QUESTION

Three neutral atoms A, B, C in nondegenerate S ground states are held at the corners of a triangle with sides R_AB, R_BC, R_CA and interior angles γ_A, γ_B, γ_C. The atoms are taken not to overlap or exchange electrons, and they interact through the instantaneous dipole–dipole coupling alone. Atomic units are used (ħ = e = mₑ = 4πε₀ = 1), with lengths in a₀ and energies in Eₕ unless meV is written. Energies are measured from the separated atoms.

Second-order perturbation theory gives the London pair sum

E₂ = −Σ C₆(jk)/R_jk⁶, with C₆(jk) = (3/π) ∫₀^∞ α_j(iu) α_k(iu) du,   (1)

where the sum runs over the three pairs. Third order gives the Axilrod–Teller–Muto energy

E₃ = C₉ G/(R_AB R_BC R_CA)³, with G = 1 + 3 cos γ_A cos γ_B cos γ_C,   (2)

C₉ = (3/π) ∫₀^∞ α_A(iu) α_B(iu) α_C(iu) du.   (3)

Here α_j(iu) is the dipole polarizability of atom j at the imaginary frequency iu. Model each atom as an isotropic harmonic oscillator with static polarizability α_j, excitation energy ω_j and oscillator strength f_j = α_j ω_j², so that

α_j(iu) = α_j ω_j²/(ω_j² + u²) = f_j/(ω_j² + u²).   (4)

The assumed parameters are α = 70 a₀³ and ω = 0.16 Eₕ for a model magnesium atom, and α′ = 160 a₀³ and ω′ = 0.11 Eₕ for a model calcium atom. Below, Mg and Ca denote these model atoms, and all results are the model's.

The reference system is equilateral Mg₃ with an assumed side R = 15 a₀. Starting from it each time, predict the sign and size of the change in the three-body energy, first by reasoning and then by calculation, when

(a) all distances are multiplied by k = 1.05;

(b) the angle θ at atom B is opened from π/3 to π, with R_AB = R_BC = R fixed;

(c) the static polarizability of A is multiplied by b = 1.1 at fixed excitation energy;

(d) the excitation energy of A is multiplied by λ = 1.2 at fixed static polarizability;

(e) the same excitation energy is multiplied by the same λ at fixed oscillator strength;

(f) one, two and then three Mg atoms are replaced by Ca at fixed geometry;

(g) the dipole coupling is kept to all orders. How does this alter the answers to (a) and to the full replacement in (f)?

SOLUTION

Groundwork: the angular factor

Two dipoles have the energy μ_j·T_jk μ_k, where T_jk = (1 − 3nnᵀ)/R_jk³, 1 is the unit matrix and n is the unit vector along their line. The field of μ_k at atom j is −T_jk μ_k. Each ground state has definite parity, so a product of three pair couplings contributes nothing unless every atom's dipole occurs in it an even number of times. This leaves the closed loop AB, BC, CA, whose geometry enters through the trace of the three matrices.

Let the three unit vectors run round the triangle. The scalar product of two consecutive ones is then −cos γ, with γ the angle at their common corner. Write P for the product of the three cosines and use the triangle identity Σ cos²γ = 1 − 2P:

(R_AB R_BC R_CA)³ Tr(T_AB T_BC T_CA) = −6 + 9 Σ cos²γ + 27P = 3 + 9P = 3G.   (5)

Groundwork: the frequency integral

Insert (4) in (3), split the integrand into partial fractions in u², and use ∫₀^∞ du/(ω² + u²) = π/(2ω). The result, which extends to equal frequencies by continuity, is

C₉ = (3/2) α_A α_B α_C ω_A ω_B ω_C (ω_A + ω_B + ω_C)/[(ω_A + ω_B)(ω_B + ω_C)(ω_C + ω_A)].   (6)

For identical atoms C₉ = (9/16)α³ω, and (1) gives C₆ = (3/4)α²ω. Three rules for the predictions follow from (2) to (4).

Rule 1. The integrand of (3) is positive, so E₃ has the sign of G.

Rule 2. A change that raises one α_j(iu) at every u > 0 raises C₉, and a change that lowers it at every u > 0 lowers C₉.

Rule 3. Multiplying all three excitation energies by λ at fixed static polarizabilities multiplies C₉ by λ, as the substitution u = λv shows. Three identical atoms share this response equally, so for one of them ∂ ln C₉/∂ ln ω_A = 1/3.

Groundwork: the reference values

In the equilateral triangle G = 1 + 3/8 = 11/8. With x = α/R³, and with η for the ratio of the three-body energy to the magnitude of the pair sum,

E₃ = (99/128) ωx³,   E₂ = −(9/4) ωx²,   η = E₃/|E₂| = (11/32) x.   (7)

Reference values carry the mark °. They are x° = 0.0207, C₆° = 588 Eₕa₀⁶, C₉° = 30870 Eₕa₀⁹, E₂° = −4.21 meV and E₃° = +0.0300 meV. The three-body term raises the energy and cancels 0.713 % of the pair attraction.

(a) Uniform expansion

Reasoning. The angles and C₉ are unchanged, and each of the three distances enters (2) with the power −3. The positive energy E₃ therefore falls. To first order in k − 1 the fractional fall is 9(k − 1), or 45 %. Because k⁻⁹ is convex, it lies above its tangent, and the full fall must be smaller than this estimate.

Calculation. E₃/E₃° = k⁻⁹ = 0.645, a fall of 35.5 % to 0.0194 meV. The pair sum is multiplied by k⁻⁶ = 0.746, so η is multiplied by k⁻³ and becomes 0.616 %. Expansion weakens the three-body term both in itself and relative to the pairs.

(b) Opening the angle

Reasoning. At θ = π the atoms lie on a line. A dipole on A along that line induces a parallel dipole on B, which induces a parallel dipole on C, whose field at A reinforces the original dipole. This lowers the energy, and it contributes (−2)³ = −8 to the trace in (5). A dipole across the line is reversed at each of the three steps, so the returning field opposes it. Each of the two transverse directions contributes +1.

The sum is −6, so G = −2, and by Rule 1 the energy E₃ must change sign on the way. The zero lies at an obtuse θ, since G ≥ 1 as long as no cosine is negative. The final magnitude should be below E₃°: doubling R_CA divides it by 8, while |G| grows by the smaller factor 16/11.

Calculation. Put s = sin(θ/2). The angles at A and C are (π − θ)/2 and have the cosine s, while cos θ = 1 − 2s² and R_CA = 2Rs. Hence

G = 1 + 3s² − 6s⁴,   E₃ = (C₉°/R⁹) g(s),   g(s) = (1 + 3s² − 6s⁴)/(8s³).   (8)

The derivative dg/ds = −3(s⁻⁴ + s⁻² + 2)/8 is negative, so E₃ falls throughout the opening. Setting G = 0 gives s² = (3 + √33)/12, that is, cos θ = (3 − √33)/6 and θ = 117.2°.

θ | G | E₃/E₃° | E₃ in meV
π/3 | 11/8 | 1 | 0.0300
π/2 | 1 | 0.257 | 0.00773
2π/3 | −1/8 | −0.0175 | −5.26 × 10⁻⁴
π | −2 | −0.182 | −0.00546

In the linear chain the three-body term adds to the binding, and it equals −2/11 of the reference value.

The three-body energy falls steeply as the triangle opens, crosses zero at θ = 117.2° and then levels off at a small negative value. The plot shows E₃/E₃° against θ at fixed R_AB = R_BC = R, together with the two factors whose product it is, G/G° and (R/R_CA)³. The angular factor sets the sign, while the distance factor, which drops to 1/8 in the linear chain, keeps the attraction weak.

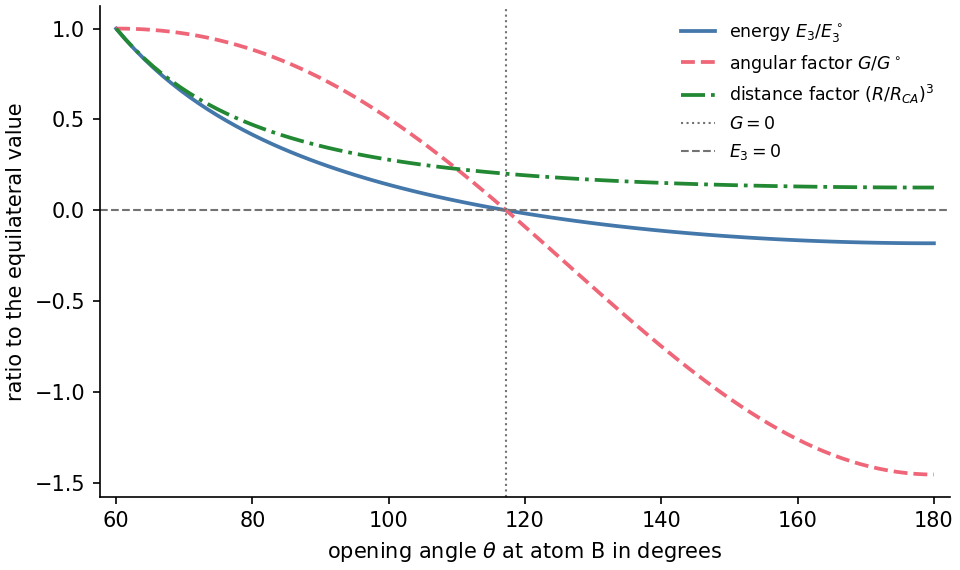

(c) A more polarizable atom

Reasoning. At fixed ω_A, (4) is proportional to α_A at every frequency. The factor b comes out of the integral (3), so E₃ rises in proportion to b. Atom A belongs to two of the three pairs, so |E₂| rises by a smaller fraction and η increases.

Calculation. Equation (6) gives E₃/E₃° = b, a rise of 10 % to 0.0330 meV. The pair sum is multiplied by (1 + 2b)/3 = 1.067, and η by 3b/(1 + 2b) = 1.031. The same change made on all three atoms would multiply E₃ by b³ = 1.331.

(d) A higher excitation energy at fixed static polarizability

Reasoning. The function α_A(iu) starts from the same value at u = 0 but decays more slowly. By Rule 2, E₃ rises, and Rule 3 gives the estimate λ^(1/3) = 1.063 for the factor.

The rise is bounded. For any λ, α_A(iu) stays below α at u > 0, and replacing it by α in (3) gives αC₆° = (4/3)C₉°. No increase of ω_A can therefore add more than one third to E₃.

Calculation. Put ω_A = λω and ω_B = ω_C = ω in (6):

E₃/E₃° = (4/3) λ(λ + 2)/(λ + 1)² = (4/3)[1 − 1/(λ + 1)²].   (9)

This has the slope 1/3 at λ = 1 and tends to 4/3 as λ → ∞, as predicted. At λ = 1.2 the factor is 1.058, a rise of 5.79 % to 0.0318 meV.

(e) A higher excitation energy at fixed oscillator strength

Reasoning. Now α_A(iu) = f_A/(λ²ω² + u²) is lowered at every u, so by Rule 2 the energy E₃ falls. The change is that of (d) combined with a change of type (c) in which b = 1/λ². The logarithmic slopes add to 1/3 − 2 = −5/3, and the estimated factor is λ^(−5/3) = 0.738.

Calculation. Dividing (9) by λ² gives

E₃/E₃° = (4/3)(λ + 2)/[λ(λ + 1)²].   (10)

The factor is 0.735, a fall of 26.5 % to 0.0221 meV. The same shift of excitation energy thus gives opposite signs in (d) and (e), and a prediction has to state which quantity is held fixed.

(f) Replacing Mg by Ca

Reasoning. Two effects compete. The static polarizability grows by p = α′/α = 2.29, which raises C₉, and the excitation energy shrinks by r = ω′/ω = 0.6875, which lowers it. To decide the sign, form the ratio of the two polarizabilities:

α_Ca(iu)/α_Mg(iu) = pr²(ω² + u²)/(r²ω² + u²).

Since r < 1, this ratio falls steadily from p at u = 0 to pr² = 1.08 as u → ∞. It exceeds 1 throughout, so each replacement raises E₃ by a factor between pr² and p.

Part (c) and Rule 3 sharpen this to an estimate of p·r^(1/3) = 2.02 per atom, about a doubling. The estimate amounts to taking for C₉ the geometric mean of the coefficients of A₃, B₃ and C₃. By Hölder's inequality applied to (3), that mean is an upper bound on C₉.

Calculation. For one, two and three Ca atoms, (6) gives

Mg₂Ca: E₃/E₃° = (4/3) p r(r + 2)/(r + 1)²,
MgCa₂: E₃/E₃° = (4/3) p² r(2r + 1)/(r + 1)²,
Ca₃: E₃/E₃° = p³r.

Trimer | C₉ in Eₕa₀⁹ | E₃ in meV | E₃/E₃° | estimate
Mg₃ | 30870 | 0.0300 | 1 | 1
Mg₂Ca | 6.10 × 10⁴ | 0.0594 | 1.98 | 2.02
MgCa₂ | 1.23 × 10⁵ | 0.120 | 3.99 | 4.07
Ca₃ | 2.53 × 10⁵ | 0.247 | 8.21 | 8.21

The estimate is too high by 2.0 % for Mg₂Ca and by 1.9 % for MgCa₂, and it coincides with the result for Ca₃.

By (7), η does not depend on the excitation energy, so in Ca₃ it is p times the reference value, or 1.63 %. Expanding Ca₃ to the side p^(1/3)R = 19.8 a₀ restores x and η to their reference values. There E₃ = rE₃°, which is below the value for Mg₃. The larger C₉ of Ca₃ thus does not settle the comparison unless the distances are specified.

(g) Coupling to all orders

Reasoning. For three identical oscillators take mass-weighted displacements q_j, with μ_j = ω√α q_j. The potential energy is

(ω²/2) Σ q_j² + αω² Σ q_j·T_jk q_k,

where the second sum runs over pairs. The normal frequencies are ω√(1 + xt). The numbers t are the eigenvalues of the 9 × 9 matrix with off-diagonal blocks R³T_jk and zero diagonal blocks.

For the equilateral triangle, diagonalisation gives t = 2, −1, −1 for motion perpendicular to the plane. In the plane it gives 7/2, −5/2 and the two values (−1 ± 3√5)/4, each of these two occurring twice. All frequencies are real and positive for x < 2/5. An isolated pair has t = 2, −2, 1, 1, −1, −1.

Define the nonadditive energy ΔE as the shift of the zero-point energy of the triangle minus the shifts of three isolated pairs:

ΔE = (ω/2) Σ_triangle [√(1 + xt) − 1] − (3ω/2) Σ_pair [√(1 + xt) − 1].   (11)

The sums of t, t², t³ and t⁴ are 0, 36, 99/4 and 243 for the triangle, and 0, 36, 0 and 108 for the three pairs together. For x < 2/7 every root can be expanded with √(1 + y) = 1 + y/2 − y²/8 + y³/16 − 5y⁴/128 + …. The first two orders drop out, leaving

ΔE = (99/128) ωx³ [1 − (75/22)x + O(x²)].   (12)

The leading term reproduces E₃ in (7), sign and prefactor included, without use of the integral (3). The next term is negative and predicts a reduction of about 7 % at the reference point. Its relative size grows with x. Expansion lowers x, so ΔE should fall by a smaller fraction than E₃ did in (a). Replacement by Ca raises x, so ΔE should grow by a smaller factor than E₃ did in (f).

Calculation. Evaluating (11) without expansion gives

System | x | ΔE in meV | ΔE/E₃
reference Mg₃ | 0.0207 | 0.0280 | 0.932
expanded Mg₃ | 0.0179 | 0.0182 | 0.941
Ca₃ at side R | 0.0474 | 0.210 | 0.853

At the reference point ΔE lies 6.8 % below E₃°. Expansion multiplies ΔE by 0.651, against 0.645 in third order, and full replacement by Ca multiplies it by 7.51, against 8.21. Both responses keep the sign given by the Axilrod–Teller–Muto formula, and both are weakened, as (12) predicts.